ETCH QUANTUM ON A CLEAVED InP(110) FACET

PROBLEM

A cleaved (110) facet of a model crystal is etched in cycles. Each cycle has a modification step and a removal step. The model crystal has composition InP, zincblende structure and an assumed lattice constant a = 0.59 nm. All results that contain a belong to this model.

Data (made-up readings, each depth measured along the facet normal from a masked part of the same facet):
• full cycles run: N = 120
• recess after N full cycles: D = 21.5 nm, with error bound u = 0.4 nm
• recess after N modification steps alone, on an equivalent facet: D_m = 0.6 nm
• recess after N removal steps alone, on an equivalent facet: D_r = 1.9 nm
• target recess of a later run: D_t = 40 nm
• atomic masses: In 114.82 amu, P 30.974 amu

Find:
(a) the surface lowering when one atomic plane leaves the (110) facet, and the corresponding steps on (100) and (111);
(b) the number of In–P pairs and the mass in one (110) plane, per unit area;
(c) the mean number of planes removed per cycle, and the number of cycles needed to tell this mean from one full plane per cycle;
(d) the synergy of the two steps;
(e) the facet roughness under two removal histories that fit the same recess;
(f) the number of cycles for the target recess.

Conventions
• An atomic plane is the set of all atoms at one height along the facet normal in the bulk-terminated crystal.
• EPC, the etch per cycle, is recess divided by number of cycles. It is a mean.
• The error bound u applies to each full-cycle recess reading. The lattice constant is held at its assumed value.

SOLUTION

(a) Heights of the atomic planes

Put the In atoms on the face-centred cubic lattice

  r_In = (a/2)(i, j, k), with i, j, k integers and i + j + k even.

The P atoms are shifted by one basis vector:

  r_P = r_In + (a/4)(1, 1, 1).

The height of an atom is z = r·n, where n is the unit normal of the facet.

Facet (110), n = (1, 1, 0)/√2:

  z_In = (a/2)(i + j)/√2 = (i + j) a/(2√2)
  z_P = z_In + (a/4)(2/√2) = (i + j + 1) a/(2√2)

The sum i + j takes every integer value, because k can be chosen with the matching parity. Both species therefore occupy the same set of heights. Every plane holds In and P, and neighbouring planes are separated by

  d = a/(2√2).

Insert the assumed a:

  d = 0.59 nm/(2√2) = 0.209 nm.

Surface relaxation does not change this step. The lattice vector (a/2)(0, 1, 1) has the normal component a/(2√2) = d. The bulk-terminated facet after removal of one full plane is thus a translated copy of the facet before. If both copies relax in the same way, the relaxation cancels in the height difference.

Facet (100), n = (1, 0, 0):

  z_In = i a/2
  z_P = i a/2 + a/4

In planes and P planes alternate at spacing a/4. Removal of one plane takes one species and exposes the other. Removal of a formula-unit layer, one In plane plus one P plane, lowers the surface by a/2.

Facet (111), n = (1, 1, 1)/√3, with i + j + k = 2m:

  z_In = m a/√3
  z_P = m a/√3 + √3 a/4 = (m + 3/4) a/√3

Each P plane lies (1/4) a/√3 below the next In plane and (3/4) a/√3 above the previous one. The close pair is the bilayer. Removal of one bilayer lowers the surface by the repeat distance a/√3.

Steps for the assumed a:
• (100), one atomic plane: a/4 = 0.147 nm
• (110), one atomic plane: a/(2√2) = 0.209 nm
• (100), one formula-unit layer: a/2 = 0.295 nm
• (111), one bilayer: a/√3 = 0.341 nm

The same positions with one species on both sublattices give the diamond structure. The four distances keep their form, with "formula-unit layer" read as two successive planes.

(b) Content of one (110) plane

The shortest lattice vectors in the plane along two perpendicular directions are a(0, 0, 1) and (a/2)(1, −1, 0). Their lengths are a and a/√2. They span a rectangular cell of area a²/√2 that holds one In and one P. The pair density is

  n_s = √2/a² = 4.06 × 10¹⁴ cm⁻².

Check by volume: the cubic cell of volume a³ holds 4 pairs, so a slab of thickness d holds

  (4/a³) · a/(2√2) = √2/a² pairs per area.

The mass per area of one plane is

  μ = (m_In + m_P) n_s
   = (114.82 + 30.974) amu × 4.06 × 10¹⁴ cm⁻²
   = 9.84 × 10⁻⁷ kg/m².

(c) Planes per cycle

Etch per cycle:

  EPC = D/N = 21.5 nm/120 = 0.179 nm.

Divide by the step of the facet that is etched:

  q = EPC/d = 0.179 nm/0.209 nm = 0.859.

The reading error contributes

  δq = u/(N d) = 0.4 nm/(120 × 0.209 nm) = 0.016.

The upper limit q + δq is below 1. Within the model, the process removes less than one full plane per cycle on average. One full plane per cycle would have given N d = 25.0 nm.

The mean mass loss per cycle follows as q μ = 8.45 × 10⁻⁷ kg/m².

The orientation matters for this conclusion. Division of the same EPC by the (100) step a/4 would give 1.21, more than one plane per cycle. That number does not count planes on this facet, whose step is d.

How many cycles are needed to see the shortfall? Let a run of N′ cycles have the same EPC. Its recess differs from that of full-plane removal by N′(d − EPC). The difference exceeds the error bound when

  N′ > u/(d − EPC) = 0.4 nm/(0.209 nm − 0.179 nm) = 13.6.

The smallest whole number is N′ = 14.

(d) Synergy

Let α be the etch per modification step alone and β the etch per removal step alone:

  α = D_m/N = 0.6 nm/120 = 0.00500 nm
  β = D_r/N = 1.9 nm/120 = 0.0158 nm

Define synergy as the share of the EPC that remains after both separate contributions are subtracted:

  S = (EPC − α − β)/EPC.

All three recesses are divided by the same N, so N cancels:

  S = 1 − (D_m + D_r)/D
   = 1 − (0.6 nm + 1.9 nm)/21.5 nm
   = 0.884.

S contains neither a nor d. It is independent of the assumed lattice constant, and it does not tell how many planes leave per cycle. That count is q.

(e) Two histories with the same recess

Both histories start from a flat facet.

History 1: whole planes. In some cycles the entire facet loses one plane; in the others it loses none. The whole number of planes nearest to the reading is

  M = 103, the integer nearest to D/d = 103.07.

The recess would be M d = 21.49 nm, which agrees with D within u. This history has M active cycles and N − M = 17 idle cycles. The facet ends flat, with zero height spread.

History 2: independent columns. Divide the facet into columns that contain one In–P pair per plane. In each cycle a column loses one plane with probability p, or none with probability 1 − p. The events are independent between cycles and between columns, and p is the same for all.

Let X be the loss in one cycle, counted in planes. X is 0 or 1, so X² = X and

  ⟨X⟩ = p
  ⟨X²⟩ − ⟨X⟩² = p − p² = p(1 − p).

Means add over N cycles. Variances add because the cycles are independent. The column recess h then has

  ⟨h⟩ = N p d
  σ² = N p(1 − p) d².

Equate the mean with the reading: N p d = D gives p = q. The root-mean-square height spread is

  σ = d √[N q(1 − q)]
   = 0.209 nm × √[120 × 0.859 × 0.141]
   = 0.795 nm.

The mean recess alone therefore does not select the removal history. The height spread separates these two models: zero for whole planes, σ for independent columns.

Probability p is varied from 0 to 1 in the plot of the height spread σ for independent columns, with N = 120 cycles and d = 0.209 nm held fixed. The spread is largest at p = 1/2 and vanishes at both ends, where every column loses the same number of planes. At the marked value p = q = 0.859 it is 0.795 nm, on the side where σ falls as removal approaches one full plane per cycle.

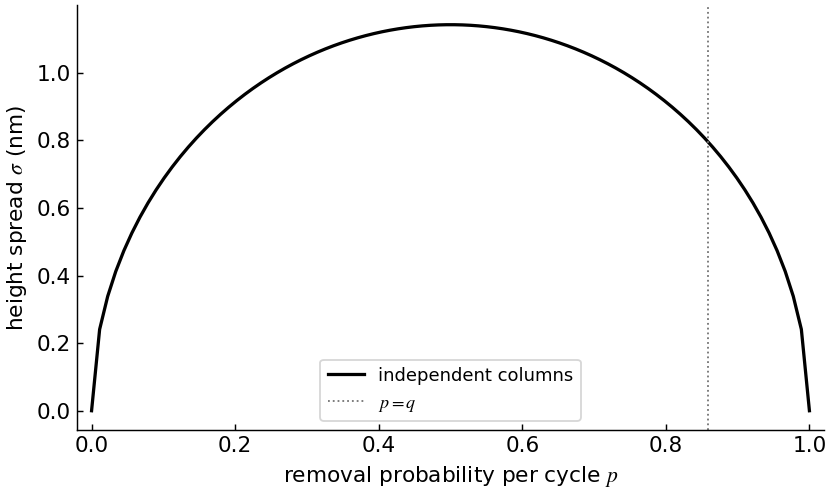

(f) Cycles for the target recess

With one full plane per cycle, the number of cycles is the smallest integer not below D_t/d:

  D_t/d = 40 nm/0.209 nm = 191.8, so N_full = 192.

The recess then exceeds the target by

  N_full d − D_t = 0.051 nm.

This excess is less than d, since one cycle fewer would leave the recess short of the target.

If the later run keeps the EPC found in (c), use D_t/EPC instead:

  D_t/EPC = 40 nm/0.179 nm = 223.3, so N_mean = 224.

The shortfall from one plane per cycle costs N_mean − N_full = 32 additional cycles.

RESULTS

• Step of the (110) facet: d = a/(2√2) = 0.209 nm
• One plane: 4.06 × 10¹⁴ In–P pairs per cm², 9.84 × 10⁻⁷ kg/m²
• Mean removal: q = 0.859 planes per cycle
• Synergy: S = 0.884
• Height spread: zero for whole planes, 0.795 nm for independent columns
• Target recess: 192 cycles at one plane per cycle, 224 cycles at the measured EPC